CLEAR ASSISTS UNDER DIPOLE ILLUMINATION: PROBLEMS AND SOLUTIONS

Conventions
All lengths are at wafer scale. λ is the vacuum wavelength, NA the image-side numerical aperture including the immersion index, and k = 2π NA/λ. The mask is thin: its amplitude transmission t(x) is 1 in clear areas and 0 in opaque ones, whatever the angle of illumination. The light is polarised along the slits, so the field contributions add as scalars. The slit-like pupil passes spatial frequencies |f| ≤ NA/λ with unit amplitude and no phase error, and the image is in focus. The two poles are equal, mutually incoherent points at f = ±s, with s = σ NA/λ and ½ < σ < 1.

A clear slit of width W is centred at x = 0. Two clear assists of width w are centred at x = ±d. "Gain" means the relative change ΔI/I of the intensity at x = 0 when the assists are added.

PROBLEM 1. The point image
Find the amplitude image h(x) of a point opening, and the sign of h for π < kx < 2π.

Solution
The pupil passes all frequencies up to NA/λ equally, so

h(x) = ∫ exp(2πifx) df, from −NA/λ to NA/λ
     = sin(kx)/(πx).

At the centre h(0) = k/π = 2NA/λ. Therefore

h(x)/h(0) = sin(kx)/(kx).

For π < kx < 2π the sine is negative and the denominator positive, so h is negative there. This interval is the first side lobe.

PROBLEM 2. The centre amplitude under a dipole
Show that for a symmetric mask, t(−x) = t(x), both poles give the same centre intensity, and express it as an integral over the mask.

Solution
The pole at ±s illuminates the mask with exp(±2πisx). Each mask point contributes its transmitted field times the point image evaluated at the centre:

E± = ∫ t(x) exp(±2πisx) h(−x) dx.

Both t and h are even. The odd part of the exponential, ±i sin(2πsx), integrates to zero. With 2πs = σk,

E₊ = E₋ = E = ∫ t(x) cos(σkx) h(x) dx.

The poles are incoherent, so their intensities add. With half the source power in each,

I(0) = ½|E₊|² + ½|E₋|² = E².

PROBLEM 3. The sign of an assist's contribution
Find the smallest d > 0 at which the illumination factor cos(σkd) equals −1. Show that narrow assists placed there add constructively at the centre. What happens if the dipole is replaced by a point source on the axis?

Solution
The condition is σkd = π, so

d = π/(σk) = λ/(2σ NA).

At this distance kd = π/σ. Since ½ < σ < 1, this lies between π and 2π, and by Problem 1 the point image is negative there. The contribution of a narrow assist is proportional to

cos(σkd) h(d) = (−1) × (negative) = positive.

The contribution of the main slit, proportional to h(0), is positive too. The amplitudes therefore add: the phase reversal of the oblique illumination cancels the sign reversal of the side lobe.

With a point source on the axis the illumination factor is +1. The same assists then contribute a negative amplitude and, to first order in their width, lower the centre intensity.

PROBLEM 4. The first-order gain
Let W and w tend to zero at a fixed ratio w/W, with d from Problem 3. Find the centre intensity relative to that of the slit alone, and the gain to first order in w/W.

Solution
In this limit cos(σkx) h(x) is constant across each opening. The integral of Problem 2 becomes

E = W h(0) + 2w cos(σkd) h(d).

Division by the amplitude W h(0) of the slit alone gives

E/E₀ = 1 + 2(w/W) cos(σkd) sin(kd)/(kd)
     = 1 − 2(w/W)(σ/π) sin(π/σ).

Because sin(π/σ) is negative for ½ < σ < 1, define

g = (σ/π)|sin(π/σ)|.

Then

I/I₀ = [1 + 2(w/W)g]² = 1 + 4(w/W)g + 4(w/W)²g².

To first order in w/W,

ΔI/I = 4(w/W)(σ/π)|sin(π/σ)|.

PROBLEM 5. The best pole position and the best distance
(a) At fixed w/W, which σ between ½ and 1 maximises the first-order gain?
(b) At fixed σ, is d = λ/(2σ NA) also the distance of greatest gain?

Solution
(a) Put u = π/σ, so that π < u < 2π and g = −sin(u)/u. Then

dg/du = φ(u)/u², with φ(u) = sin u − u cos u.

The derivative φ′ = u sin u is negative on the interval, while φ(π) = π and φ(2π) = −2π. Hence φ has one zero there, and g rises before it and falls after it. The maximum satisfies tan u = u, which gives u = 4.493 and

σ* = π/u = 0.699.

(b) For a general distance put v = kd. The relative contribution of the assists is proportional to

C(v) = cos(σv) sin(v)/v.

At v = u = π/σ the cosine is −1 and its derivative vanishes, so

dC/dv = −(u cos u − sin u)/u² = φ(u)/u².

This is zero for σ = σ*. For σ > σ*, u is below the zero of φ and the slope is positive: moving the assists slightly outward increases the gain. For σ < σ* moving them slightly inward does so. The distance of Problem 3 thus guarantees the constructive sign, but gives a stationary gain at σ* alone.

PROBLEM 6. Openings of finite width
Find the gain without the narrow-opening limit, for assists that do not overlap the main slit.

Solution
Use the sine integral Si(z) = ∫ sin(t)/t dt, from 0 to z, and define

S(a) = Si[(1 + σ)a] + Si[(1 − σ)a].

Since sin[(1 + σ)a] + sin[(1 − σ)a] = 2 sin(a) cos(σa), its derivative is

S′(a) = 2 cos(σa) sin(a)/a.

With v = kx, the integral of Problem 2 over the main slit is

E₀ = (1/π) S(kW/2).

The two assists together contribute

E₁ = (1/π)[S(a₊) − S(a₋)], with a± = k(d ± w/2).

The gain is therefore

ΔI/I = (1 + E₁/E₀)² − 1.

PROBLEM 7. Application to ArF immersion
An ArF immersion system has NA = 1.35 and point poles at σ = 0.80. Its vacuum wavelength is assumed to be 193 nm. The main slit has W = 45 nm and each assist w = 15 nm. Find the assist distance, the first-order gain, and the gain with the finite widths included.

Solution
The assist centres lie at

d = λ/(2σ NA) = 89.4 nm

on either side of the slit centre. The inner edge of each assist is at d − w/2 = 81.9 nm, outside the slit edge at W/2 = 22.5 nm, so the openings do not overlap.

The side-lobe factor is

g = (σ/π)|sin(π/σ)| = 0.180.

With w/W = 1/3, the first-order result of Problem 4 is

ΔI/I = 4(w/W)g = 0.240, or 24.0 %.

Keeping the square in the narrow-opening limit gives 25.4 %.

For the finite widths, kW/2 = 0.989, a₋ = 3.60 and a₊ = 4.26. Problem 6 gives

E₁/E₀ = 0.135,
ΔI/I = (1 + E₁/E₀)² − 1 = 0.289, or 28.9 %.

The finite-width gain is larger than both narrow-opening values. Averaging over the openings reduces the main-slit amplitude to 0.856 of its narrow-opening value, but the assist amplitude to 0.964 of its own. The ratio E₁/E₀ rises accordingly.

Since σ = 0.80 exceeds σ* = 0.699, Problem 5 shows that, in the narrow-opening limit, a small outward shift of the assists would raise the gain further.

The gain ΔI/I with finite widths is plotted against the assist distance d for the dipole at σ = 0.80 and for a point source on the axis, with NA = 1.35, W = 45 nm and w = 15 nm held fixed. At the marked distance λ/(2σ NA) the assists raise the centre intensity under the dipole and lower it under the on-axis source. The dipole curve peaks slightly outside this distance.

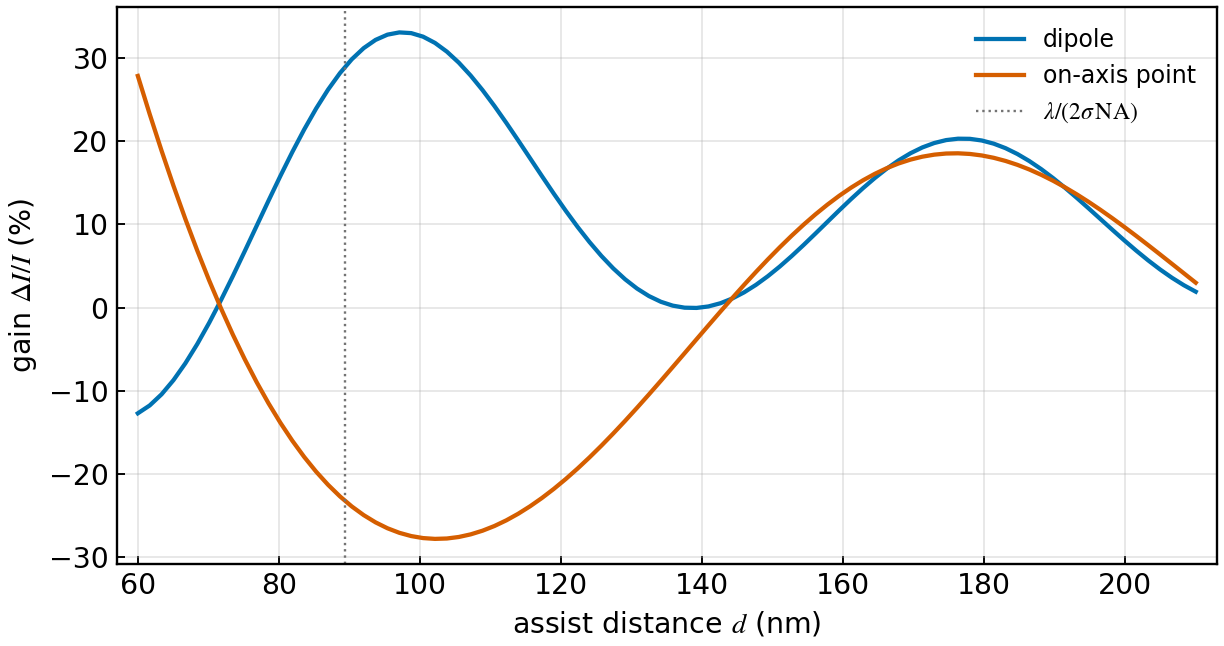

Answer: place the assist centres at ±89.4 nm. The first-order gain is 24.0 %; with the finite widths included, the model gives 28.9 %.